\section{Response of the critical Dzyaloshinskii--Moriya constant to changes in a thin film}

\subsection{Model and question}

A ferromagnetic layer of thickness $t$ lies between a heavy metal and an oxide, in the geometry of Pt/Co(0.6~nm)/AlO$_x$. It is treated as a continuum, unbounded in the $xy$ plane, with $z$ pointing from the metal to the oxide. The magnetisation $M_s\mathbf m$, with $|\mathbf m|=1$, is static and uniform across the thickness, and no magnetic field is applied. The magnetostatic energy density is taken to be the local term $K_d m_z^2$, with $K_d=\mu_0M_s^2/2$ in SI units. The two interfaces together supply a perpendicular anisotropy $K_s$ per area and a Dzyaloshinskii--Moriya interaction (DMI) of strength $D_s$. These two coefficients, $M_s$ and the exchange stiffness $A$ are independent of $t$, and there is no volume anisotropy. Measured from the uniform state $m_z=\pm1$, the energy density is
\begin{equation}
w=A\sum_i(\nabla m_i)^2+K(1-m_z^2)+D\left[m_z\,\nabla\cdot\mathbf m-(\mathbf m\cdot\nabla)m_z\right],
\label{eq:w}
\end{equation}
where
\begin{equation}
K=\frac{K_s}{t}-K_d=K_d(Q-1),\qquad Q=\frac{K_s}{tK_d},\qquad D=\frac{D_s}{t}.
\label{eq:KD}
\end{equation}
We require $Q>1$, so that the effective anisotropy $K$ is positive.

The reference film has $t=0.6$~nm and the assumed values $A=16$~pJ/m, $M_s=1.1$~MA/m, $K_s=0.75$~mJ/m$^2$ and $D_s=1.8$~pJ/m. All numerical results below belong to this model film. The question is how the critical DMI constant and the wall energy respond, in sign and size, when one of these five parameters, a gate voltage or the temperature is changed.

\subsection{Wall energy and threshold}

Consider textures $\mathbf m=(\sin\theta\cos\varphi,\sin\theta\sin\varphi,\cos\theta)$ with $\theta=\theta(x)$ and constant azimuth $\varphi$. With a prime for $d/dx$, Eq.~\eqref{eq:w} becomes
\begin{equation}
w=A\theta'^2+K\sin^2\theta+D\cos\varphi\,\theta'.
\label{eq:w1}
\end{equation}
In a wall $\theta$ runs from $0$ at $x\to-\infty$ to $\pi$ at $x\to+\infty$, and the last term integrates to $\pi D\cos\varphi$ whatever the profile. It is lowest for $\cos\varphi=-\operatorname{sgn}D$, which we adopt from here on: a N\'eel wall whose sense of rotation is set by the sign of $D$. The other two terms can be written as
\begin{equation}
A\theta'^2+K\sin^2\theta=\left(\sqrt A\,\theta'-\sqrt K\sin\theta\right)^2+2\sqrt{AK}\,\theta'\sin\theta .
\label{eq:square}
\end{equation}
The last term integrates to $4\sqrt{AK}$, and the square vanishes for $\theta=2\arctan e^{x/\Delta}$ with $\Delta=\sqrt{A/K}$. The least wall energy per area is therefore
\begin{equation}
\sigma=4\sqrt{AK}-\pi|D|=\pi D_c(1-r),\qquad D_c=\frac4\pi\sqrt{AK},\qquad r=\frac{|D|}{D_c}.
\label{eq:sigma}
\end{equation}
The same bound applies to each half-turn of a periodic texture, and a periodic texture without net rotation gains nothing from the DMI. For $r<1$ no periodic texture of this form lies below the uniform state.

To find the state for $r>1$, use the first integral of the Euler--Lagrange equation, $A\theta'^2-K\sin^2\theta=C$. A constant $C>0$ gives a cycloid, in which $\theta$ increases without end. Define $k^2=K/(K+C)$ and the complete elliptic integrals $\mathcal K(k)$ and $\mathcal E(k)$, the integrals of $(1-k^2\sin^2\psi)^{-1/2}$ and $(1-k^2\sin^2\psi)^{1/2}$ over $0\le\psi\le\pi/2$. The length of a full turn is
\begin{equation}
L=\int_0^{2\pi}\frac{\sqrt A\,d\theta}{\sqrt{C+K\sin^2\theta}}=4\Delta k\,\mathcal K(k).
\label{eq:L}
\end{equation}
Since $w=2(C+K\sin^2\theta)-C-|D|\theta'$, the mean energy density is $\bar w=-C+G/L$, with
\begin{equation}
G=2\int_0^{2\pi}\sqrt{A(C+K\sin^2\theta)}\,d\theta-2\pi|D|=8\sqrt{AK}\left[\frac{\mathcal E(k)}{k}-r\right].
\label{eq:G}
\end{equation}
Now $dG/dC=L$ and $dL/dC<0$, so $d\bar w/dC=-(G/L^2)\,dL/dC$ has the sign of $G$. The function $G$ grows without bound from the value $2\sigma$ at $C=0$. For $r>1$ it has one zero, at which $\bar w$ takes its minimum:
\begin{equation}
\frac{\mathcal E(k)}{k}=r,\qquad \bar w=-C=-K\,\frac{1-k^2}{k^2}<0.
\label{eq:cycloid}
\end{equation}
The uniform state thus gives way to a cycloid at $|D|=D_c$, where the wall energy vanishes. This result rests on $K>0$, zero field, the local magnetostatic term and textures of constant azimuth that vary along one direction.

For the reference film $Q=1.64$, $K=0.490$~MJ/m$^3$ and $\Delta=5.72$~nm. Its DMI constant $D=3$~mJ/m$^2$ lies below $D_c=3.56$~mJ/m$^2$, so that $r=0.842$ and $\sigma=1.77$~mJ/m$^2$.

\subsection{Predictions by reasoning}

Define the sensitivity of a positive quantity $X$ to a parameter $p$ as $S_p(X)=\partial\ln X/\partial\ln p$, with the other four parameters fixed. To first order it is the percentage change of $X$ for one per cent of change in $p$. For $r<1$, Eq.~\eqref{eq:sigma} gives
\begin{equation}
S_p(r)=S_p(|D|)-S_p(D_c),\qquad S_p(\sigma)=\frac{S_p(D_c)-r\,S_p(|D|)}{1-r}.
\label{eq:S}
\end{equation}
Two subtractions amplify the response. The wall energy is a difference between a cost and a DMI gain, which produces the factor $1/(1-r)=6.32$. The anisotropy $K$ is a difference between an interface term and a magnetostatic term, which enters through
\begin{equation}
g=\frac{K_s}{2tK}=\frac{Q}{2(Q-1)}.
\label{eq:g}
\end{equation}
The reference film has $1<Q<2$, hence $g>1$; its value is $g=1.28$.

\paragraph{Exchange.} A stiffer film pays more for the rotation in a wall, while the gain $\pi|D|$ does not depend on the profile. Raising $A$ therefore raises $D_c$ and $\sigma$ and moves the film away from the threshold. The square root gives $S_A(D_c)=1/2$.

\paragraph{Interface anisotropy.} Raising $K_s$ also raises $D_c$ and $\sigma$. Because $K_d$ stays fixed, the relative change of $K$ exceeds that of $K_s$ by the factor $Q/(Q-1)$. The square root halves this, so $S_{K_s}(D_c)=g$.

\paragraph{Magnetisation.} A larger $M_s$ increases $K_d\propto M_s^2$, which is subtracted in $K$. Both $D_c$ and $\sigma$ must fall, with $S_{M_s}(D_c)=-K_d/K=1-2g$. For $g>1$ this response is larger in magnitude than the response to $K_s$.

\paragraph{Thickness.} A thicker layer dilutes both interface terms. The DMI constant falls with $S_t(|D|)=-1$, and the critical constant falls with $S_t(D_c)=-g$. Their competition is decided by
\begin{equation}
S_t(r)=g-1=\frac{2-Q}{2(Q-1)}.
\label{eq:St}
\end{equation}
For $Q<2$, thickening brings the film closer to the threshold although it weakens the DMI; for $Q>2$ the sign is reversed. In the reference film $r<1<g$, so $S_t(\sigma)=(r-g)/(1-r)$ is negative.

\paragraph{Interface DMI.} The constant $D_c$ does not contain $D_s$. Raising $|D_s|$ increases $r$ in proportion and lowers $\sigma$ linearly, with $S_{D_s}(\sigma)=-r/(1-r)$.

Table~\ref{tab:S} collects these predictions. Ranked by the magnitude of their effect on the wall energy of the reference film, the parameters stand in the order $M_s$, $K_s$, $D_s$, $A$, $t$.

\begin{table}[ht]
\centering
\caption{Sensitivities in general form and for the reference film.}
\label{tab:S}
\begin{tabular}{lcccccc}
\hline
 & \multicolumn{3}{c}{General form} & \multicolumn{3}{c}{Reference film}\\
$p$ & $S_p(D_c)$ & $S_p(|D|)$ & $(1-r)S_p(\sigma)$ & $S_p(D_c)$ & $S_p(r)$ & $S_p(\sigma)$\\
\hline
$A$ & $1/2$ & $0$ & $1/2$ & $1/2$ & $-1/2$ & $3.16$\\
$K_s$ & $g$ & $0$ & $g$ & $1.28$ & $-1.28$ & $8.06$\\
$M_s$ & $1-2g$ & $0$ & $1-2g$ & $-1.55$ & $1.55$ & $-9.81$\\
$t$ & $-g$ & $-1$ & $r-g$ & $-1.28$ & $0.28$ & $-2.75$\\
$D_s$ & $0$ & $1$ & $-r$ & $0$ & $1$ & $-5.32$\\
\hline
\end{tabular}
\end{table}

\subsection{Calculation for finite changes}

Each parameter is now changed by 10\,\% in turn. Table~\ref{tab:finite} compares the first-order prediction $\sigma_1=\sigma\,[1+S_p(\sigma)\,\delta p/p]$, formed from the reference values, with a full evaluation of Eqs.~\eqref{eq:KD} and \eqref{eq:sigma}.

\begin{table}[ht]
\centering
\caption{Finite changes of one parameter. $D_c$, $\sigma_1$ and $\sigma$ are in mJ/m$^2$.}
\label{tab:finite}
\begin{tabular}{lcccc}
\hline
Change & $D_c$ & $r$ & $\sigma_1$ (predicted) & $\sigma$ (calculated)\\
\hline
none & 3.56 & 0.842 & -- & $1.77$\\
$A$ up 10\,\% & 3.74 & 0.803 & $2.33$ & $2.32$\\
$K_s$ up 10\,\% & 3.99 & 0.751 & $3.20$ & $3.12$\\
$M_s$ up 10\,\% & 2.93 & 1.025 & $0.03$ & $-0.23$\\
$t$ up 10\,\% & 3.12 & 0.873 & $1.29$ & $1.24$\\
$t$ down 10\,\% & 4.04 & 0.825 & $2.26$ & $2.21$\\
$D_s$ up 10\,\% & 3.56 & 0.926 & $0.83$ & $0.83$\\
\hline
\end{tabular}
\end{table}

In every row the wall energy moves in the predicted direction. Thinning the layer raises $D$ to 3.33~mJ/m$^2$ and yet lowers $r$, as Eq.~\eqref{eq:St} requires. For $D_s$ prediction and calculation coincide, because $\sigma$ is linear in $|D|$.

For $A$, $K_s$ and $M_s$ the sign of the discrepancy follows from curvature. In each of these variables $D_c$ is the square root of a positive concave function and is itself concave. It therefore lies below its tangent, and $\sigma_1$ overestimates $\sigma$. For $M_s$ this decides the outcome: the first-order wall energy is still positive, whereas the calculated one is negative and the film has crossed into the cycloid.

\subsection{Gate voltage}

Let a voltage $V$ across an oxide of thickness $t_{\mathrm{ox}}$ change the interface anisotropy according to the assumed law
\begin{equation}
K_s(V)=K_s-\frac{\xi V}{t_{\mathrm{ox}}},
\label{eq:gate}
\end{equation}
with assumed values $\xi=100$~fJ/(V\,m) and $t_{\mathrm{ox}}=2$~nm, while $A$, $M_s$ and $D_s$ stay fixed. Positive $V$ is by this convention the polarity that lowers $K_s$, so it must lower $D_c$ and $\sigma$. Concavity predicts that the fall exceeds the rise at the opposite polarity.

At $V=1$~V the anisotropy $K_s$ falls by 6.7\,\%. The sensitivities predict falls of 8.5\,\% in $D_c$ and 53.8\,\% in $\sigma$. The full calculation gives 8.9\,\% and 56.3\,\%. Reversing the voltage raises $D_c$ by 8.2\,\% and $\sigma$ by 51.6\,\%, which shows the predicted asymmetry.

\subsection{Heating}

Heating is represented by a factor $u<1$ that multiplies $M_s$, with Eq.~\eqref{eq:w} read as a free-energy density. The other coefficients follow the assumed power laws $A\propto u^2$, $D_s\propto u^2$ and $K_s\propto u^3$. Lowering $M_s$ by itself would raise $D_c$, but the accompanying losses of exchange and interface anisotropy act the other way. The chain rule and Table~\ref{tab:S} give
\begin{equation}
S_u(D_c)=2S_A(D_c)+3S_{K_s}(D_c)+S_{M_s}(D_c)=2+g,\qquad S_u(r)=-g,\qquad S_u(\sigma)=2+\frac{g}{1-r}.
\label{eq:Su}
\end{equation}
Heating therefore lowers $D_c$ faster than it lowers $|D|$, and the film approaches the threshold. With $Q$ at its reference value and $uQ>1$, the finite changes are
\begin{equation}
\frac{D_c(u)}{D_c(1)}=u^2\sqrt{\frac{uQ-1}{Q-1}},\qquad \frac{r(u)}{r(1)}=\sqrt{\frac{Q-1}{uQ-1}}.
\label{eq:heat}
\end{equation}
For $u=0.95$, Eq.~\eqref{eq:Su} predicts falls of 16.4\,\% in $D_c$ and 50.3\,\% in $\sigma$. Equation~\eqref{eq:heat} gives 15.7\,\% and 47.4\,\%, with $r=0.901$. The same reduction of $M_s$ at fixed $A$, $K_s$ and $D_s$ has the opposite effect: it raises $D_c$ by 7.3\,\%.

\subsection{Changes that collapse the wall energy}

The threshold is reached when $|D|$ grows by the factor $1/r$, or when the product $AK$ is multiplied by $r^2$ at fixed $D$. With $r$ and $Q$ at their reference values and an asterisk marking the threshold, Eq.~\eqref{eq:KD} gives
\begin{equation}
\frac{D_s^*}{D_s}=\frac1r,\qquad \frac{A^*}{A}=r^2,\qquad \frac{K_s^*}{K_s}=\frac{1+r^2(Q-1)}{Q},\qquad \frac{M_s^*}{M_s}=\sqrt{Q-r^2(Q-1)}.
\label{eq:star}
\end{equation}
The wall energy thus vanishes for a rise of 18.8\,\% in $D_s$, a fall of 29.1\,\% in $A$, a fall of 11.4\,\% in $K_s$, or a rise of 9.0\,\% in $M_s$. By Eq.~\eqref{eq:gate} the gate reaches the threshold at $V^*=(K_s-K_s^*)t_{\mathrm{ox}}/\xi=1.71$~V. By Eq.~\eqref{eq:heat} heating reaches it at $u^*=K_s^*/K_s=0.886$.

For the thickness, let $t_s=K_s/K_d$ be the value at which $K$ vanishes, and put $\tau=t/t_s$. Then
\begin{equation}
r(t)=\frac{\rho}{2\sqrt{\tau(1-\tau)}},\qquad \rho=\frac{\pi|D_s|}{2K_s}\sqrt{\frac{K_d}{A}}.
\label{eq:rt}
\end{equation}
The ratio has its minimum $\rho$ at $t=t_s/2$, which is the point $Q=2$ of Eq.~\eqref{eq:St}. For $\rho<1$ the wall energy is positive between the two roots
\begin{equation}
t_\pm=\frac{t_s}{2}\left(1\pm\sqrt{1-\rho^2}\right).
\label{eq:tpm}
\end{equation}
The continuum model has $\rho=0.822$, $t_-=0.212$~nm, $t_+=0.774$~nm and $t_s=0.986$~nm. Since $t_+<t_s$ for $0<\rho<1$, a layer of growing thickness enters the cycloid while its effective anisotropy is still perpendicular.

The thresholds of Eq.~\eqref{eq:star} are the zeros of $\sigma=4\sqrt{AK}-\pi|D|$, which the figure shows as each parameter $p$ is varied about its reference value $p_0$ with the other four fixed. The curves meet at the reference film, $\sigma=1.77$~mJ/m$^2$, and pass into the cycloid region $\sigma<0$ at $p/p_0=1.09$ for $M_s$, $0.886$ for $K_s$, $1.19$ for $D_s$ and $0.709$ for $A$. The thickness curve is the flattest at the reference point and reaches zero only beyond the plotted range, at $t_+/t=1.29$.

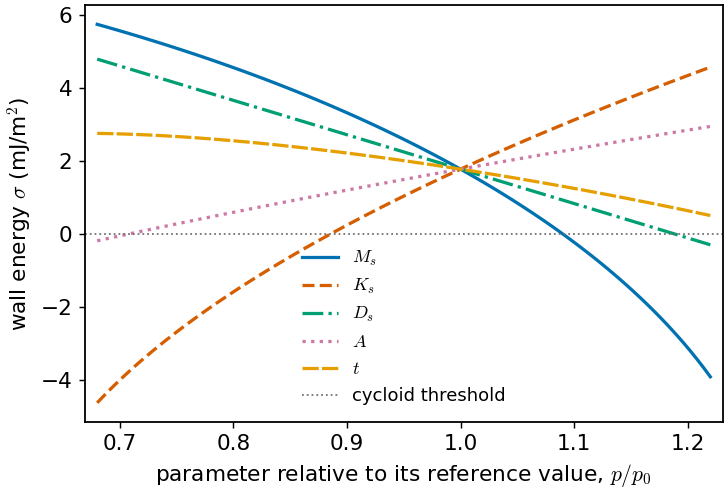

Beyond the threshold, Eqs.~\eqref{eq:L} and \eqref{eq:cycloid} combine to give the period
\begin{equation}
L=\frac{4\pi A}{|D|}\,\frac{\mathcal K(k)\,\mathcal E(k)}{(\pi/2)^2}.
\label{eq:period}
\end{equation}
As $r\to1$ from above, $k\to1$ and $L$ diverges. As $K\to0$ at fixed $A$ and $D$, $k\to0$ and $L\to4\pi A/|D|=67.0$~nm. Raising $M_s$ past $M_s^*$ should therefore bring the period down from infinity towards this length. The rise of 10\,\% in Table~\ref{tab:finite} gives $L=99.5$~nm, with a mean energy density 4.09~kJ/m$^3$ below that of the uniform state. A rise of 20\,\% gives $r=1.50$, shortens the period to 69.9~nm and increases the energy gain to 68.5~kJ/m$^3$.